# Frozen positions behind the Holtsmark rms trap

**Result under study.** For $N$ independent samples of a symmetric displacement law with tail index 3/2, the typical rms grows as $N^{1/6}$. A sample quantile $x_u$ has standard error $\sqrt{u(1-u)/N}/f(x_u)$, with $f$ the density.

**Assumption examined.** Electrons keep their initial separations while they repel each other.

## Where it enters

Model, in the rest frame of the beam:

- initial positions are Poisson distributed with density $n$ in an unbounded medium;
- all electrons start at rest and interact for a time $t$;
- each pair moves as if alone, and pair displacements add;
- each sample has its own independently drawn neighbours.

Let $K=e^2/(4\pi\varepsilon_0 m)$ and $A=Kt^2/2$. A neighbour frozen at distance $r$ displaces the sampled electron by $d=A/r^2$. The transverse component is $x=\mu d$, with $\mu$ uniform on $[-1,1]$. Summing over neighbours gives the characteristic function

$$\ln\varphi_0(k)=-4\pi n\int_0^\infty r^2\,\langle 1-\cos(k\mu A/r^2)\rangle_\mu\,dr=-C|k|^{3/2},$$

$$C=\frac{8\pi\sqrt{2\pi}}{15}\,nA^{3/2}.$$

The exponent 3/2 comes from $d\propto r^{-2}$ down to $r=0$, which is the frozen-position assumption.

## First correction

Now let the pair move. Its separation obeys $\frac12\ddot\rho=K/\rho^2$ with $\rho(0)=r$, $\dot\rho(0)=0$, so

$$\rho=r+\frac{Kt^2}{r^2}-\frac{K^2t^4}{3r^5}+\dots$$

Each partner takes half of the change:

$$d=\frac{A}{r^2}\left(1-\frac{2A}{3r^3}+\dots\right).$$

Insert this in $\ln\varphi$ and set $Q=|k|A/r^2$. The first-order change is

$$4\pi n\int_0^\infty r^2\,\frac{2A}{3r^3}\,\langle \mu Q\sin\mu Q\rangle_\mu\,dr
=\frac{4\pi nA}{3}\int_0^\infty\left(\frac{\sin Q}{Q^2}-\frac{\cos Q}{Q}\right)dQ .$$

The integrand is the derivative of $-\sin Q/Q$, so the integral is 1. Hence

$$\ln\varphi=-C|k|^{3/2}+p,\qquad p=\frac{4\pi}{3}nA .$$

The integral draws on $r\sim\sqrt{|k|A}$, where $A/r^3\sim(|k|A^{1/3})^{-3/2}$. The expansion therefore requires $|k|A^{1/3}\gg1$.

**Typical rms.** The cusp $|k|^{3/2}$ makes the frozen mean square infinite. Define the typical rms $\hat x$ instead by

$$\left\langle\exp\left(-\sum_i x_i^2/(N\hat x^2)\right)\right\rangle=e^{-1}.$$

Put $s=1/(N\hat x^2)$. For a standard normal $Z$, $e^{-sx^2}=\langle\cos(\sqrt{s}\,\sqrt{2}\,Zx)\rangle_Z$, so $\langle e^{-sx^2}\rangle=\langle\varphi(\sqrt{s}\,\sqrt{2}\,Z)\rangle_Z$. For $N\gg1$ and $p\ll1$ the definition becomes

$$N\left(Cb\,s^{3/4}-p\right)=1,\qquad b=2^{3/4}\langle|Z|^{3/2}\rangle=\frac{2^{3/2}\,\Gamma(5/4)}{\sqrt\pi}.$$

To first order in $\nu=Np$,

$$\boxed{\hat x=(Cb)^{2/3}N^{1/6}\left(1-\tfrac23\nu\right)}$$

The relative correction grows in proportion to $N$: a larger sample reaches closer encounters, where recoil matters more.

**Quantile.** To first order $\varphi=(1+p)\varphi_0$, so the distribution function satisfies $F-\tfrac12=(1+p)(F_0-\tfrac12)$. At fixed $u$,

$$\delta x_u=-\frac{p\,(u-\frac12)}{f(x_u)},\qquad
\frac{|\delta x_u|}{\text{standard error}}=\frac{p\,|u-\frac12|\sqrt N}{\sqrt{u(1-u)}} .$$

The density cancels from the ratio.

## Size in the projection column

Take $N=$ 1000 sampled electrons at 100 kV. The model column has an assumed current $I=$ 2 × 10⁻⁵ A, an assumed beam radius $R=$ 1 mm and an assumed drift length $L=$ 0.2 m. With laboratory speed $v$ and Lorentz factor $\gamma$, the rest-frame values are

$$t=\frac{L}{\gamma v},\qquad n=\frac{I}{e\gamma v\,\pi R^2}.$$

Transverse displacements are the same in both frames.

| Quantity | Value |
|---|---|
| $\gamma$ | 1.20 |
| $t$ | 1.02 ns |
| $n^{-1/3}$ | 0.170 mm |
| $p$ | 1.11 × 10⁻⁴ |
| $\nu=Np$ | 0.111 |
| frozen $\hat x$ | 47.6 nm |
| first-order reduction of $\hat x$, $2\nu/3$ | 7.41 % |

**Full pair motion.** The equation for $\rho$ has the solution $\rho=r\cosh^2\eta$, with

$$r^3=\frac{8A}{(\eta+\sinh\eta\cosh\eta)^2},\qquad d=\frac r2\sinh^2\eta .$$

For $N\gg1$ and $p\ll1$ at fixed $\nu$, the condition on $s$ is

$$\frac{\nu}{A}\int_0^\infty\left\langle1-e^{-s\mu^2d^2}\right\rangle_\mu d(r^3)=1 .$$

Its numerical solution lowers $\hat x$ by 4.95 %.

The sample size $N$ is varied in the plot of the typical rms $\hat x$, with the voltage held at 100 kV, the current at 2 × 10⁻⁵ A, the beam radius at 1 mm and the drift length at 0.2 m. The first-order curve falls further below the frozen $N^{1/6}$ law as the sample grows. The full pair motion, marked at $N=$ 1000, lies between the two curves.

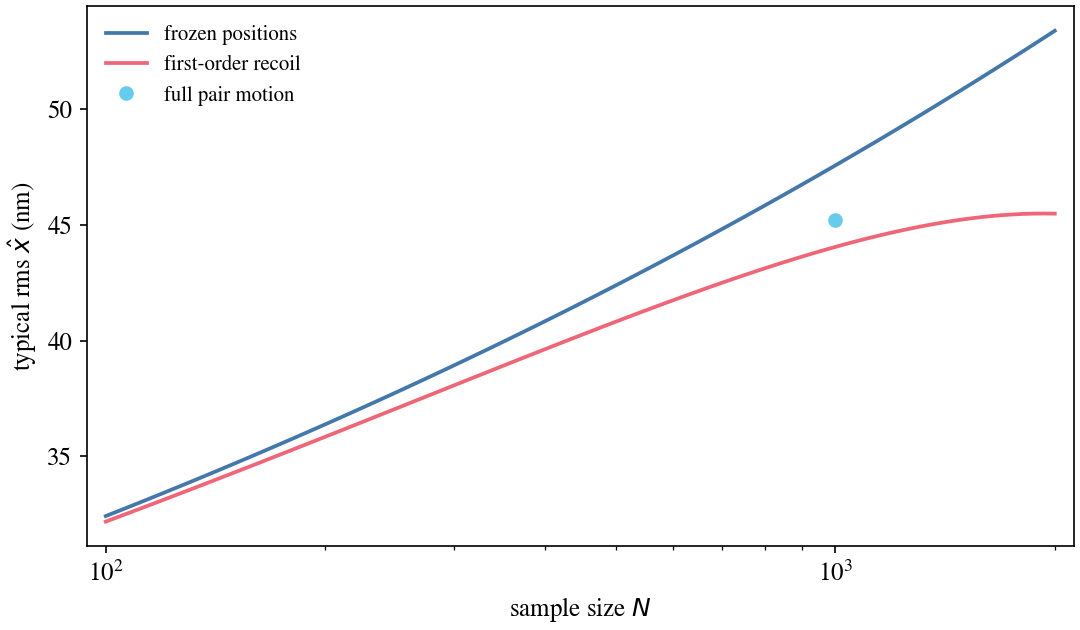

**Quantile in the same run.** At $u=$ 0.9, recoil shifts $x_u$ by 0.468 % of its standard error.

**Where the growth law gives way.** The parameter $\nu$ reaches 1 at $N=1/p=$ 9000. This sets the sample-size scale of the close-encounter cutoff in this model.